\section*{Majorana end modes and their splitting in an open Kitaev chain}

\subsection*{1. Premises and conventions}

Take $N\ge 2$ sites with fermion operators obeying $\{c_j,c_k^\dagger\}=\delta_{jk}$ and $\{c_j,c_k\}=0$. The chain is open, and its Hamiltonian is
\begin{equation}
H=-\mu\sum_{j=1}^{N}\left(c_j^\dagger c_j-\tfrac12\right)-t\sum_{j=1}^{N-1}\left(c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j\right)+\Delta\sum_{j=1}^{N-1}\left(c_jc_{j+1}+c_{j+1}^\dagger c_j^\dagger\right).
\label{H}
\end{equation}
The parameters are real, with $t>0$ and $\Delta>0$. The chemical potential $\mu$ may have either sign.

The fermion parity is $P=(-1)^{\sum_j c_j^\dagger c_j}$. Each term of $H$ changes the particle number by $0$ or $\pm2$, so $[H,P]=0$.

Goals:
\begin{itemize}
\item the zero modes at the ends and their decay;
\item the energy $\varepsilon_0$ that separates the two lowest states of a finite chain;
\item the values of $\mu$ at which $\varepsilon_0$ vanishes.
\end{itemize}

\subsection*{2. Majorana form}

Define Hermitian operators
\begin{equation}
a_j=c_j+c_j^\dagger,\qquad b_j=-i(c_j-c_j^\dagger),\qquad c_j=\tfrac12(a_j+ib_j).
\end{equation}
The fermion algebra gives $\{a_j,a_k\}=\{b_j,b_k\}=2\delta_{jk}$ and $\{a_j,b_k\}=0$. Insert $c_j$ into each term of $H$. On one site,
\begin{equation}
c_j^\dagger c_j=\tfrac14(a_j-ib_j)(a_j+ib_j)=\tfrac12+\tfrac i2a_jb_j .
\end{equation}
On a bond, the products $a_ja_{j+1}$ and $b_jb_{j+1}$ cancel against their reversed partners. What remains is
\begin{align}
c_j^\dagger c_{j+1}+c_{j+1}^\dagger c_j&=\tfrac i2\left(a_jb_{j+1}-b_ja_{j+1}\right),\\
c_jc_{j+1}+c_{j+1}^\dagger c_j^\dagger&=\tfrac i2\left(a_jb_{j+1}+b_ja_{j+1}\right).
\end{align}
Collecting the terms,
\begin{equation}
H=\tfrac i2\Big[-\mu\sum_j a_jb_j+(\Delta-t)\sum_j a_jb_{j+1}+(t+\Delta)\sum_j b_ja_{j+1}\Big].
\label{maj}
\end{equation}
Use $b_ja_{j+1}=-a_{j+1}b_j$ to put every $a$ on the left:
\begin{equation}
H=-\tfrac i2\sum_{j,k}a_jM_{jk}b_k,\qquad M_{jj}=\mu,\quad M_{j,j+1}=t-\Delta,\quad M_{j+1,j}=t+\Delta .
\label{M}
\end{equation}
All other elements of $M$ are zero.

\subsection*{3. Excitation energies are singular values}

Write the real matrix $M$ as $M=U\,\mathrm{diag}(\varepsilon_0,\dots,\varepsilon_{N-1})\,V^T$, with $U,V$ orthogonal and $0\le\varepsilon_0\le\varepsilon_1\le\dots$. Set
\begin{equation}
\tilde a_n=\sum_jU_{jn}a_j,\qquad \tilde b_n=\sum_kV_{kn}b_k,\qquad d_n=\tfrac12(\tilde a_n-i\tilde b_n).
\end{equation}
Orthogonality preserves the Majorana algebra, so the $d_n$ are fermion operators. Also $d_n^\dagger d_n=\frac12(1-i\tilde a_n\tilde b_n)$, and therefore
\begin{equation}
H=-\tfrac i2\sum_n\varepsilon_n\tilde a_n\tilde b_n=\sum_n\varepsilon_n\left(d_n^\dagger d_n-\tfrac12\right).
\label{diag}
\end{equation}
Let $|g\rangle$ satisfy $d_n|g\rangle=0$ for all $n$. It has the lowest energy. The state $d_0^\dagger|g\rangle$ lies higher by $\varepsilon_0$, and no other excitation costs less. Since $d_0^\dagger$ is linear in the $c_j$ and $c_j^\dagger$, the two states have opposite parity. The splitting is thus $\varepsilon_0$, the smallest singular value of $M$.

\subsection*{4. End modes of a half-infinite chain}

For $\Gamma=\sum_j\varphi_ja_j$ use $[a_jb_k,a_l]=-2\delta_{jl}b_k$:
\begin{equation}
[H,\Gamma]=i\sum_k(\varphi^TM)_k\,b_k .
\end{equation}
Hence $\Gamma$ commutes with $H$ if and only if $\varphi^TM=0$. On sites $j=1,2,\dots$ this reads
\begin{equation}
(t-\Delta)\varphi_{k-1}+\mu\varphi_k+(t+\Delta)\varphi_{k+1}=0,\qquad k\ge1,\qquad \varphi_0=0 .
\label{rec}
\end{equation}
Because $t+\Delta\ne0$, the choice $\varphi_1=1$ fixes every later $\varphi_j$. The trial form $\varphi_j=x^j$ with $x\neq0$ gives the quadratic
\begin{equation}
p(x)=(t+\Delta)x^2+\mu x+(t-\Delta)=0,
\end{equation}
\begin{equation}
x_\pm=\frac{-\mu\pm\sqrt{\mu^2-4t^2+4\Delta^2}}{2(t+\Delta)} .
\label{roots}
\end{equation}
The solution that meets $\varphi_0=0$, $\varphi_1=1$ is
\begin{equation}
\varphi_j=\frac{x_+^{\,j}-x_-^{\,j}}{x_+-x_-}=\sum_{p=0}^{j-1}x_+^{\,p}x_-^{\,j-1-p},\qquad j\ge1 .
\label{phi}
\end{equation}
The sum, with $0^0=1$, also covers a double root, where $\varphi_j=jx^{j-1}$, and a root $x=0$, which occurs at $t=\Delta$.

\textbf{Claim.} Both roots satisfy $|x_\pm|<1$ when $|\mu|<2t$.

\emph{Complex roots.} They are conjugate, so $|x_\pm|^2=x_+x_-=(t-\Delta)/(t+\Delta)<1$.

\emph{Real roots.} Here $p(1)=2t+\mu>0$ and $p(-1)=2t-\mu>0$, and the parabola opens upwards. So both roots lie in $(-1,1)$, or both exceed $1$, or both lie below $-1$. The last two cases require $|x_+x_-|>1$. But $|x_+x_-|=|t-\Delta|/(t+\Delta)<1$, which leaves the first case.

With $\rho=\max(|x_+|,|x_-|)<1$, the sum in (\ref{phi}) gives
\begin{equation}
|\varphi_j|\le j\rho^{\,j-1}.
\label{decay}
\end{equation}
The mode is normalisable and bound to the left end. For $|\mu|>2t$ the values $p(1)$ and $p(-1)$ have opposite signs, so one root lies in $(-1,1)$ and the other outside $[-1,1]$. Both enter (\ref{phi}) with non-zero weight, $\varphi_j$ grows, and there is no normalisable solution.

\textbf{Right end.} For $\sum_l\psi_lb_l$ the relation $[a_jb_k,b_l]=2\delta_{kl}a_j$ gives the condition $M\psi=0$. Reversing the order of the sites turns $M$ into $M^T$. The mode at the right end is therefore built from the $b_j$, with the amplitudes $\varphi_1,\varphi_2,\dots$ counted inwards from that end.

\subsection*{5. Finite chain: bound on the splitting}

Cut the sequence (\ref{phi}) after site $N$. Columns $1,\dots,N-1$ of $\varphi^TM$ still vanish by (\ref{rec}). The last column lacks the term with $\varphi_{N+1}$, so
\begin{equation}
\varphi^TM=-(t+\Delta)\,\varphi_{N+1}\,e_N^T ,
\label{resid}
\end{equation}
where $e_N$ is the unit vector of site $N$. The smallest singular value obeys $\varepsilon_0\le\|M^T\varphi\|/\|\varphi\|$, and $\|\varphi\|\ge|\varphi_1|=1$. With (\ref{decay}),
\begin{equation}
\varepsilon_0\le(t+\Delta)\,|\varphi_{N+1}|\le(t+\Delta)(N+1)\rho^{N}.
\label{bound}
\end{equation}
For fixed parameters with $|\mu|<2t$ the right-hand side tends to zero as $N\to\infty$.

\subsection*{6. Zeros of the splitting}

\textbf{Criterion.} $\varepsilon_0=0$ if and only if $\varphi_{N+1}=0$.

If $\varphi_{N+1}=0$, then (\ref{resid}) gives $\varphi^TM=0$ with $\varphi\ne0$, and $M$ is singular. Conversely, let $\chi^TM=0$ with $\chi\ne0$. Columns $1,\dots,N-1$ are the recursion (\ref{rec}), so $\chi$ is a multiple of $\varphi$. Column $N$ then requires $\varphi_{N+1}=0$. The argument also shows that the null space has dimension one: at a zero of $\varepsilon_0$, one mode has zero energy.

\textbf{Oscillating regime.} Let $\Delta<t$ and $\mu^2<4(t^2-\Delta^2)$. Put
\begin{equation}
\mu=2\sqrt{t^2-\Delta^2}\,\cos\theta,\quad 0<\theta<\pi,\qquad r=\sqrt{\frac{t-\Delta}{t+\Delta}} .
\end{equation}
Then (\ref{roots}) becomes $x_\pm=-r\,e^{\mp i\theta}$, and (\ref{phi}) becomes
\begin{equation}
\varphi_j=(-r)^{j-1}\,\frac{\sin j\theta}{\sin\theta}.
\label{osc}
\end{equation}
The criterion reads $\sin[(N+1)\theta]=0$, that is $\theta=m\pi/(N+1)$:
\begin{equation}
\boxed{\;\mu_m=2\sqrt{t^2-\Delta^2}\,\cos\frac{m\pi}{N+1},\qquad m=1,\dots,N.\;}
\label{zeros}
\end{equation}
Between neighbouring $\mu_m$ the splitting is positive. By (\ref{bound}) it stays below
\begin{equation}
\varepsilon_0\le(t+\Delta)\,r^N\left|\frac{\sin(N+1)\theta}{\sin\theta}\right| .
\end{equation}

\textbf{Other cases.}
\begin{itemize}
\item $\Delta<t$, $\mu^2\ge4(t^2-\Delta^2)$: the roots are real, non-zero and of equal sign. All terms of $\varphi_{N+1}$ in (\ref{phi}) have the same sign, so there is no zero.
\item $\Delta=t$: the roots are $0$ and $-\mu/2t$, so $\varphi_{N+1}=(-\mu/2t)^N$. The splitting vanishes at $\mu=0$ and nowhere else.
\item $\Delta>t$: the roots are real with opposite signs. Then $x_+^{N+1}=x_-^{N+1}$ requires $x_+=-x_-$ and even $N+1$, that is $\mu=0$ and odd $N$.
\end{itemize}

\textbf{Parity of the ground state.} Let $D_N=\det M$ for $N$ sites. Expansion along the last row gives
\begin{equation}
D_N=\mu D_{N-1}-(t^2-\Delta^2)D_{N-2},\qquad D_0=1,\quad D_1=\mu .
\end{equation}
By (\ref{rec}), $(-1)^N(t+\Delta)^N\varphi_{N+1}$ obeys the same recursion with the same initial values, so
\begin{equation}
\det M=(-1)^N(t+\Delta)^N\varphi_{N+1}.
\label{det}
\end{equation}
Next, $P=\prod_j(-ia_jb_j)$, because $1-2c_j^\dagger c_j=-ia_jb_j$. An orthogonal change of basis multiplies the ordered product of all Majorana operators of one kind by its determinant, so
\begin{equation}
\prod_n(i\tilde a_n\tilde b_n)=\det U\,\det V\,\prod_j(ia_jb_j)=(-1)^N\det U\,\det V\;P .
\end{equation}
On $|g\rangle$ each $i\tilde a_n\tilde b_n$ equals $1$. For $\det M\ne0$ one has $\det U\det V=\mathrm{sgn}\det M$. With (\ref{det}), the parity of the ground state is $\mathrm{sgn}\,\varphi_{N+1}$. Let $E_{\rm even}$ and $E_{\rm odd}$ be the lowest energies in the two parity sectors. Then
\begin{equation}
E_{\rm odd}-E_{\rm even}=\mathrm{sgn}(\varphi_{N+1})\,\varepsilon_0 .
\label{signed}
\end{equation}
By (\ref{osc}), this signed splitting changes sign at each $\mu_m$. That is the oscillation.

The signed splitting $E_{\rm odd}-E_{\rm even}$, in units of $t$, is plotted against $\mu/t$ for $N=8$ and $\Delta=t/5$. It crosses zero at the eight marked values $\mu_m$ of (\ref{zeros}), so the parity of the ground state alternates from one interval to the next.

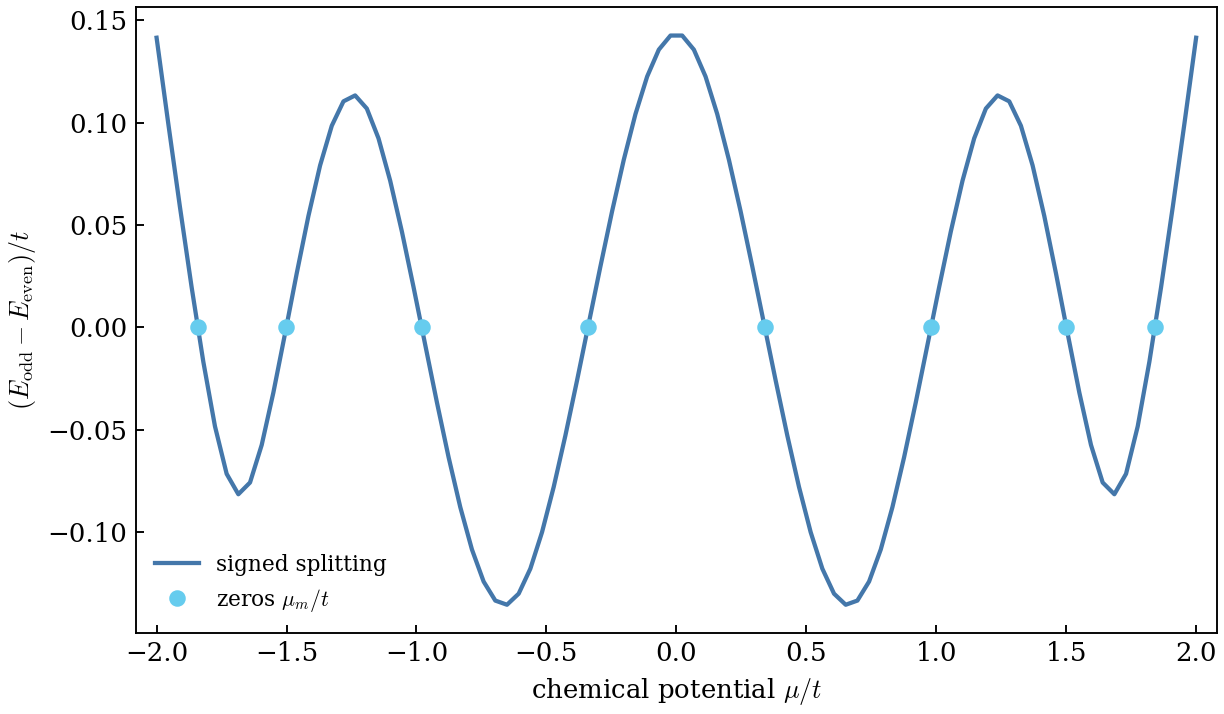

\subsection*{7. Closed form at $t=\Delta$}

Let $\ell=|\mu|/2t$ with $0<\ell<1$, and $s=\mathrm{sgn}\,\mu$. Now $M=2t(s\ell+L)$, where $L$ has ones directly below the diagonal and zeros elsewhere. Since $L^TL=1-e_Ne_N^T$,
\begin{equation}
\frac{M^TM}{4t^2}=1+\ell^2+s\ell\,(L+L^T)-e_Ne_N^T .
\end{equation}
Look for eigenvalues $\lambda<(1-\ell)^2$ of this matrix. Each can be written as
\begin{equation}
\lambda=1+\ell^2-2\ell\cosh\kappa,\qquad \kappa>0 .
\end{equation}
Rows $1,\dots,N-1$ with $\psi_0=0$ then fix $\psi_j\propto(-s)^j\sinh\kappa j$. Row $N$ differs from the bulk form by the missing neighbour and by $-e_Ne_N^T$. It is fulfilled if $\psi_N+s\ell\psi_{N+1}=0$, that is
\begin{equation}
\ell=\frac{\sinh N\kappa}{\sinh(N+1)\kappa}.
\label{quant}
\end{equation}

\textbf{One root.} The logarithmic derivative of the right-hand side is $N\coth N\kappa-(N+1)\coth(N+1)\kappa$. It is negative, because $z\coth z$ increases for $z>0$: its derivative is $(\frac12\sinh2z-z)/\sinh^2z>0$. The right-hand side thus falls monotonically from $N/(N+1)$ to $0$. For $\ell<N/(N+1)$ there is one root $\kappa$ and one eigenvalue below $(1-\ell)^2$. All other modes have
\begin{equation}
\varepsilon_n\ge2t(1-\ell),\qquad n\ge1 .
\label{edge}
\end{equation}

\textbf{Energy.} The addition theorem turns (\ref{quant}) into $\ell=\cosh\kappa-\sinh\kappa\coth(N+1)\kappa$. Hence
\begin{equation}
\lambda=(\cosh\kappa-\ell)^2-\sinh^2\kappa=\sinh^2\kappa\left[\coth^2(N+1)\kappa-1\right]=\frac{\sinh^2\kappa}{\sinh^2(N+1)\kappa},
\end{equation}
\begin{equation}
\boxed{\;\varepsilon_0=2t\,\frac{\sinh\kappa}{\sinh(N+1)\kappa}\;}
\label{exact}
\end{equation}

\textbf{Long chain.} Put $y=e^{-\kappa}$. Equations (\ref{quant}) and (\ref{exact}) become
\begin{equation}
\ell=y\,\frac{1-y^{2N}}{1-y^{2N+2}},\qquad \varepsilon_0=2t\,y^N\frac{1-y^2}{1-y^{2N+2}} .
\label{y}
\end{equation}
Fix $\ell$ and a number $q$ with $\ell<q<1$. At $y=q$ the first right-hand side tends to $q>\ell$ as $N\to\infty$. It increases with $y$, so for large $N$ the root obeys $y<q$. Then
\begin{equation}
0<\frac y\ell-1=\frac{y^{2N}(1-y^2)}{1-y^{2N}}<\frac{q^{2N}}{1-q^{2N}} .
\end{equation}
Even after multiplication by $N$ the bound tends to zero. Hence $y\to\ell$ and $(y/\ell)^N\to1$, and (\ref{y}) gives
\begin{equation}
\boxed{\;\varepsilon_0\simeq2t\,(1-\ell^2)\,\ell^N\;}
\label{asym}
\end{equation}
in the sense that the ratio of the two sides tends to $1$ for $N\to\infty$ at fixed $\ell$.

\subsection*{8. Ion spins as a Kitaev chain}

Model: two internal levels of each trapped Yb$^+$ ion form a spin $\frac12$ with Pauli matrices $\sigma_j^{x,y,z}$. Nearest neighbours are coupled, and a transverse field of energy $g>0$ acts on each spin. To keep the anisotropic case in view, start from
\begin{equation}
H=-\sum_{j=1}^{N-1}\left(J_x\sigma_j^x\sigma_{j+1}^x+J_y\sigma_j^y\sigma_{j+1}^y\right)-g\sum_{j=1}^N\sigma_j^z .
\end{equation}
The Jordan--Wigner operators are
\begin{equation}
a_j=\Big(\prod_{k<j}\sigma_k^z\Big)\sigma_j^x,\qquad b_j=\Big(\prod_{k<j}\sigma_k^z\Big)\sigma_j^y .
\end{equation}
They square to $1$. On the same site they anticommute because $\sigma^x$ and $\sigma^y$ do. On different sites they anticommute because the string of the later operator contains $\sigma^z$ at the earlier site. Multiplying out,
\begin{equation}
\sigma_j^z=-ia_jb_j,\qquad \sigma_j^x\sigma_{j+1}^x=-ib_ja_{j+1},\qquad \sigma_j^y\sigma_{j+1}^y=ia_jb_{j+1}.
\end{equation}
Comparison with (\ref{maj}) gives
\begin{equation}
t=J_x+J_y,\qquad \Delta=J_x-J_y,\qquad \mu=-2g .
\end{equation}
For $J_x>J_y>0$, (\ref{zeros}) places the level crossings at $|g|=2\sqrt{J_xJ_y}\,|\cos[m\pi/(N+1)]|$.

The Ising chain has $J_y=0$ and $J_x=J>0$. Then $t=\Delta=J$ and $\ell=g/J$. For $0<g<J$ the left end mode is $\varphi_j=\ell^{\,j-1}$, and $\varphi_{N+1}=\ell^N>0$. By (\ref{signed}) the ground state is even, where $P=\prod_j\sigma_j^z$, and the lowest odd state lies above it by $\varepsilon_0$.

\subsection*{9. Numerical illustration}

Take $N=$ 8 ions, an assumed coupling $J/h=$ 1 kHz and a field set to $g/h=$ 0.5 kHz, where $h$ is Planck's constant. The results belong to this model chain.

\begin{enumerate}
\item The ratio is $\ell=g/J=$ 0.50. It is smaller than $N/(N+1)$, so one mode lies below the edge (\ref{edge}).
\item The leading form (\ref{asym}) gives
$\varepsilon_0/h=2(J/h)(1-\ell^2)\ell^N=$ 5.86 Hz.
\item Equation (\ref{quant}) has the root $\kappa=$ 0.69314. With it, (\ref{exact}) gives $\varepsilon_0/h=$ 5.86 Hz. This exceeds the leading form by 88 parts per million.
\item All other excitations cost at least $2(J-g)/h=$ 1 kHz.
\item Prepare the equal superposition $(|{\rm even}\rangle+|{\rm odd}\rangle)/\sqrt2$ of the two lowest states. Its relative phase reaches $\pi$ after $\tau=h/(2\varepsilon_0)=$ 85.3 ms. At that time the state is $(|{\rm even}\rangle-|{\rm odd}\rangle)/\sqrt2$, up to an overall phase.
\end{enumerate}